# Base-addition titration when the active base differs from the base added

## Problem

A model ArF resist contains a photoacid generator (PAG) at an assumed number density $P_0$ = 0.10 nm⁻³. Five films are cast from it, with trioctylamine added in steps of $\Delta B$ = 0.010 nm⁻³. The loading $B_i$ is the number of amine molecules weighed in per unit volume of film $i$. The films are flood-exposed, baked and developed alike. The clearing dose $E_i$ is the least dose at which film $i$ dissolves completely.

The following premises hold.

1. The dose $E$ is the same at every depth. The PAG density obeys $dP/dE=-CP$, where $C$ is the exposure rate constant, and each decomposed molecule gives one acid molecule.
2. The amine changes neither $C$ nor $P_0$. An amine molecule binds at most one acid molecule, and acid is removed by no other route.
3. Every film clears when its density of free acid reaches the same unknown threshold $a_c$.
4. Films 1 and 2 clear with less than half of their PAG decomposed.

| Film $i$ | $B_i$ (nm⁻³) | $E_i$ (mJ/cm²) |
|---|---|---|
| 1 | 0 | 8.126 |
| 2 | 0.010 | 12.745 |
| 3 | 0.020 | 17.834 |
| 4 | 0.030 | 23.500 |
| 5 | 0.040 | 29.892 |

**Find $C$ without knowing $a_c$.**

*Origin of the table.* The doses are computed from Eq. (7) below with the assumed values $C$ = 0.020 cm²/mJ and $a_c$ = 0.015 nm⁻³ and an assumed active fraction $f$ = 0.75. The active fraction is the share of the added amine that holds an acid molecule at clearing. All numerical results belong to this model; none is a property of trioctylamine or of a real resist.

## 1. A wrong attempt

**This attempt contains a faulty line, and its answer is wrong.**

Integrating premise 1 from $P(0)=P_0$ gives the total acid generated,

$$A(E)=P_0\left(1-e^{-CE}\right). \tag{1}$$

**Line 1.** Each added amine molecule removes one acid molecule, so the free acid is $a=A(E)-B$.

**Line 2.** At clearing, $P_0\left(1-e^{-CE_i}\right)-B_i=a_c$ in each film.

**Line 3.** Subtracting the equation of film $i$ from that of a more heavily loaded film $j$ removes the threshold:

$$P_0\,g_{ij}(C)=B_j-B_i,\qquad g_{ij}(C)\equiv e^{-CE_i}-e^{-CE_j}. \tag{2}$$

**Line 4.** For $E_j>E_i$ the function $g_{ij}$ vanishes at $C=0$ and as $C\to\infty$, and is positive in between. Its derivative vanishes where $E_ie^{-CE_i}=E_je^{-CE_j}$. With $q=E_j/E_i$, this gives a single maximum,

$$C^*=\frac{\ln q}{E_j-E_i},\qquad g_{ij}^{\max}=\left(1-\frac1q\right)q^{-1/(q-1)}. \tag{3}$$

A positive value below $g_{ij}^{\max}$ is therefore reached twice, once on each side of $C^*$. Since $\ln q>1-1/q$ for $q>1$, we have $C^*E_j=q\ln q/(q-1)>1$. Premise 4 requires $CE_2<\ln 2<1$, so for films 1 and 2 the smaller root is the one to take.

**Line 5.** For films 1 and 2, Eq. (2) reads $g_{12}$ = 0.100. Its smaller root, marked with a prime as the result of this attempt, is

$C'$ = 0.0294 cm²/mJ **(wrong)**.

Line 2 applied to film 1 then gives the threshold $a_c'$ = 0.0213 nm⁻³ **(wrong)**.

## 2. The symptom

Substituting these values back into films 1 and 2 reveals nothing, because two unknowns have been fitted to two doses. The test lies in the other films. By premise 2, every pair must give the same $C$. For each pair of neighbouring films, Eq. (2) demands the same value $g_{ij}=\Delta B/P_0$ = 0.100.

| Pair | $q$ | $g_{ij}^{\max}$ | Smaller root of Eq. (2) (cm²/mJ) |
|---|---|---|---|
| 1, 2 | 1.568 | 0.164 | 0.0294 |
| 2, 3 | 1.399 | 0.123 | 0.0320 |
| 3, 4 | 1.318 | 0.101 | 0.0416 |
| 4, 5 | 1.272 | 0.0883 | no root |

**The supposed constant rises with the base loading, and for the last pair it does not exist.**

The last row settles the matter whichever root is chosen. Between the doses $E_4$ and $E_5$, no value of $C$ can generate more acid than $P_0g_{45}^{\max}$ = 0.00883 nm⁻³. The attempt claims that this acid neutralises an extra 0.010 nm⁻³ of amine. Film 5 does clear, so at most a fraction 0.883 of the extra amine can have taken up acid.

The wrong parameters also fail as a prediction. With $C'$ and $a_c'$, Line 2 puts the clearing dose of film 5 at 32.2 mJ/cm², above the tabulated 29.9 mJ/cm².

## 3. The faulty line

**Line 1 is at fault.** It equates the amine weighed in with the acid that the amine removes. Premise 2 says that a molecule binds *at most* one acid molecule. A molecule that has evaporated before exposure binds none, and a weak base leaves some of its molecules unprotonated while free acid is present.

The subtraction in Line 3 is valid algebra applied to the wrong loadings. It removes a term common to both films, such as $a_c$. A factor multiplying $B$ survives it. Equations (1) and (3) and the choice of root in Line 4 do not depend on Line 1 and remain in force.

## 4. The mended derivation

### Acid balance

Let a fraction $\rho$ of the added amine remain in the film at exposure, with no later loss. Let binding be at equilibrium, with a dissociation constant $K$ expressed as a number density. Take $\rho$ and $K$ to be the same in all films. If $n$ is the density of protonated amine, the law of mass action for an ideal mixture gives

$$K=\frac{a\,(\rho B-n)}{n},\qquad\text{so that}\qquad n=\rho B\,\frac{a}{a+K}. \tag{4}$$

Each acid molecule is either free or bound, so

$$P_0\left(1-e^{-CE}\right)=a+\rho B\,\frac{a}{a+K}. \tag{5}$$

The right side increases with $a$, so the free acid rises with dose and passes the threshold once. At that point $a=a_c$ in every film, by premise 3. The bound acid is then $fB$, with one and the same factor for all films:

$$f=\rho\,\frac{a_c}{a_c+K}. \tag{6}$$

The clearing condition that replaces Line 2 is

$$P_0\left(1-e^{-CE_i}\right)=a_c+fB_i,\qquad E_i=-\frac1C\ln\!\left(1-\frac{a_c+fB_i}{P_0}\right), \tag{7}$$

provided that $a_c+fB_i<P_0$. Subtracting the conditions for two films gives the titration relation

$$\boxed{P_0\left[e^{-CE_i}-e^{-CE_j}\right]=f\,(B_j-B_i)} \tag{8}$$

The additive threshold has cancelled, and the right side is the difference of the **active** loadings $fB$. Equation (2) is the special case of a base that is fully retained ($\rho=1$) and binds completely ($K=0$). For $K>0$ the threshold still enters through $f$.

The doses depend on $\rho$ and $K$ through $f$ alone, so they cannot tell a volatile base from a weak one. The assumed pair $\rho$ = 0.75, $K=0$ and the assumed pair $\rho$ = 0.90, $K$ = 0.003 nm⁻³ produce the same five doses.

### Two films, active fraction known

If $f$ = 0.75 is supplied, Eq. (8) for films 1 and 2 reads $g_{12}$ = 0.0750. Its two roots are 0.0200 and 0.279 cm²/mJ. The larger would mean that 97 % of the PAG in film 2 is decomposed at clearing, against premise 4. The smaller gives 22.5 % and is the answer.

### Three films, active fraction unknown

Films 1, 3 and 5 are equally spaced in loading. The right side of Eq. (8) is therefore the same for the pairs (1, 3) and (3, 5), whatever the value of $f$. With $u_i=e^{-CE_i}$,

$$u_1-u_3=u_3-u_5. \tag{9}$$

Both $f$ and $P_0$ have dropped out. Define $\Delta_1=E_3-E_1$ and $\Delta_2=E_5-E_3$. Dividing Eq. (9) by $u_3$ and then by its right side gives, for $C>0$,

$$G(C)\equiv\frac{e^{C\Delta_1}-1}{1-e^{-C\Delta_2}}=\frac{\int_0^{\Delta_1}e^{Ct}\,dt}{\int_0^{\Delta_2}e^{-Ct}\,dt}=1. \tag{10}$$

The upper integral increases with $C$ and the lower one decreases. Hence $G$ rises monotonically from $\Delta_1/\Delta_2$ at $C\to0$ to infinity, and Eq. (10) has a single positive root when $\Delta_2>\Delta_1$.

The table gives $\Delta_1$ = 9.708 mJ/cm² and $\Delta_2$ = 12.058 mJ/cm², which meet this condition. The root is

**$C$ = 0.0200 cm²/mJ.**

Equations (8) and (7), with $B_1=0$, then give

- $f=P_0(u_1-u_5)/B_5$ = 0.750, below the bound 0.883 found in Section 2;
- $a_c=P_0(1-u_1)$ = 0.0150 nm⁻³.

Films 2 and 4 were not used in this solution. For them Eq. (7) predicts 12.745 and 23.500 mJ/cm², in agreement with the table. One value of $C$ now serves all five films, and the symptom has gone.

The four curves $g_{ij}(C)$ for neighbouring films, drawn with the tabulated doses held fixed, pass through one common point, at $C$ = 0.0200 cm²/mJ and the height $f\,\Delta B/P_0$ = 0.0750. The wrong attempt seeks its roots at the higher level $\Delta B/P_0$ = 0.100, which three of the curves reach at different values of $C$ and the curve for films 4 and 5 never reaches.

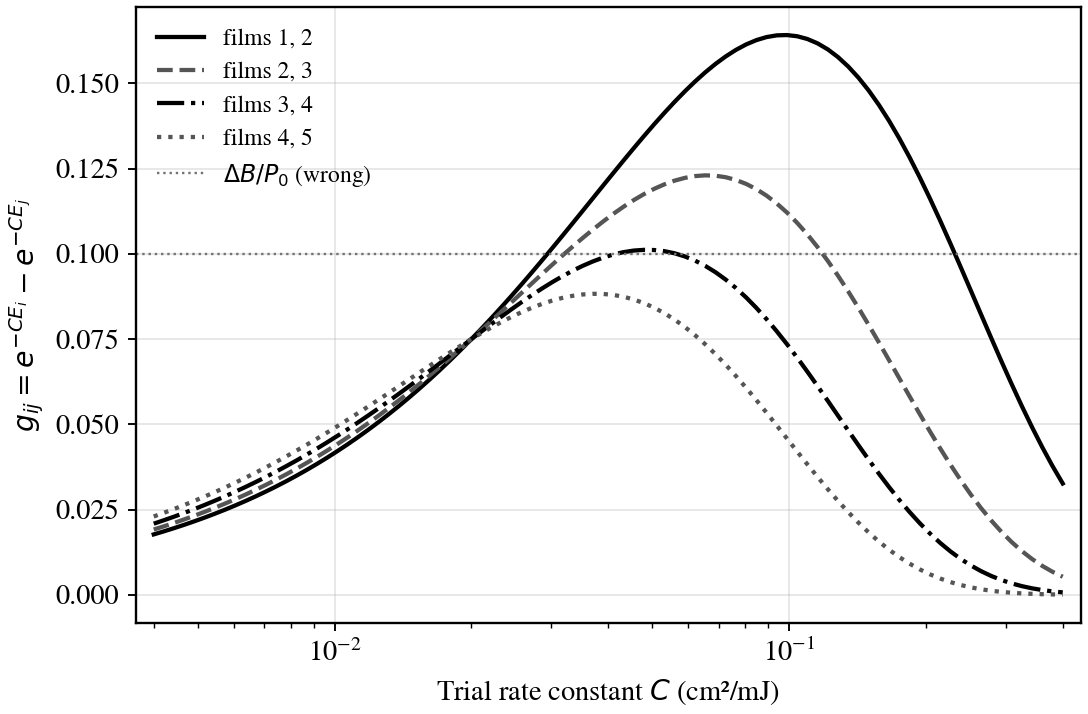

### The cost of eliminating the active fraction

Implicit differentiation of Eq. (9), with $E_1$ and $E_5$ fixed, gives the sensitivity of the three-film result to the middle dose:

$$\frac{\partial\ln C}{\partial\ln E_3}=\frac{2E_3u_3}{E_1u_1-2E_3u_3+E_5u_5}. \tag{11}$$

For films 1 and 3 with $f$ known, Eq. (8) gives instead

$$\frac{\partial\ln C}{\partial\ln E_3}=-\frac{E_3u_3}{E_3u_3-E_1u_1}. \tag{12}$$

The values are −15.4 and −2.24. To first order, the same relative error in $E_3$ thus shifts $C$ by 6.9 times as much when $f$ has to be eliminated as when it is known.

## 5. The size of the error

The wrong value satisfies $P_0g_{12}(C')=\Delta B$, and the right value satisfies $P_0g_{12}(C)=f\Delta B$. Therefore

$$g_{12}(C')=\frac{g_{12}(C)}{f}. \tag{13}$$

Both roots lie on the rising branch of $g_{12}$, so $f<1$ implies $C'>C$. The attempt credits the extra dose with more acid than it made, and so overestimates the rate constant.

Inserting $g_{12}(C)=C\int_{E_1}^{E_2}e^{-CE}\,dE$ into Eq. (13) gives

$$\frac{C'}{C}=\frac1f\cdot\frac{\int_{E_1}^{E_2}e^{-CE}\,dE}{\int_{E_1}^{E_2}e^{-C'E}\,dE}. \tag{14}$$

The upper integrand equals the lower one multiplied by $e^{(C'-C)E}$. The ratio of the integrals therefore lies between $e^{(C'-C)E_1}$ and $e^{(C'-C)E_2}$, both of which exceed 1. The error factor is thus larger than $1/f$, and it tends to $1/f$ in the limit of small conversion, $C'E_2\to0$. Multiplying the wrong answer by $f$ does not mend it: the product is 0.0221 cm²/mJ, still too high.

The next table shows the model of the problem together with two other assumed active fractions. In each row $C$, $a_c$, $P_0$ and $\Delta B$ are unchanged, $E_2$ is recomputed from Eq. (7), and $C'$ is the smaller root of Eq. (2).

| $f$ | $E_2$ (mJ/cm²) | $1/f$ | $C'/C$ |
|---|---|---|---|
| 0.90 | 13.7 | 1.11 | 1.15 |
| 0.75 | 12.7 | 1.33 | 1.47 |
| 0.60 | 11.8 | 1.67 | 2.05 |

In the model ArF resist of the problem, 25 % of the added trioctylamine is inactive. Equation (14) splits the error into the factor $1/f$ = 1.33 from miscounting the base and the factor 1.10 from depletion of the PAG. The wrong attempt gives 0.0294 cm²/mJ in place of the correct **$C$ = 0.0200 cm²/mJ**. It overestimates the rate constant by **47 %** and the clearing threshold by 42 %.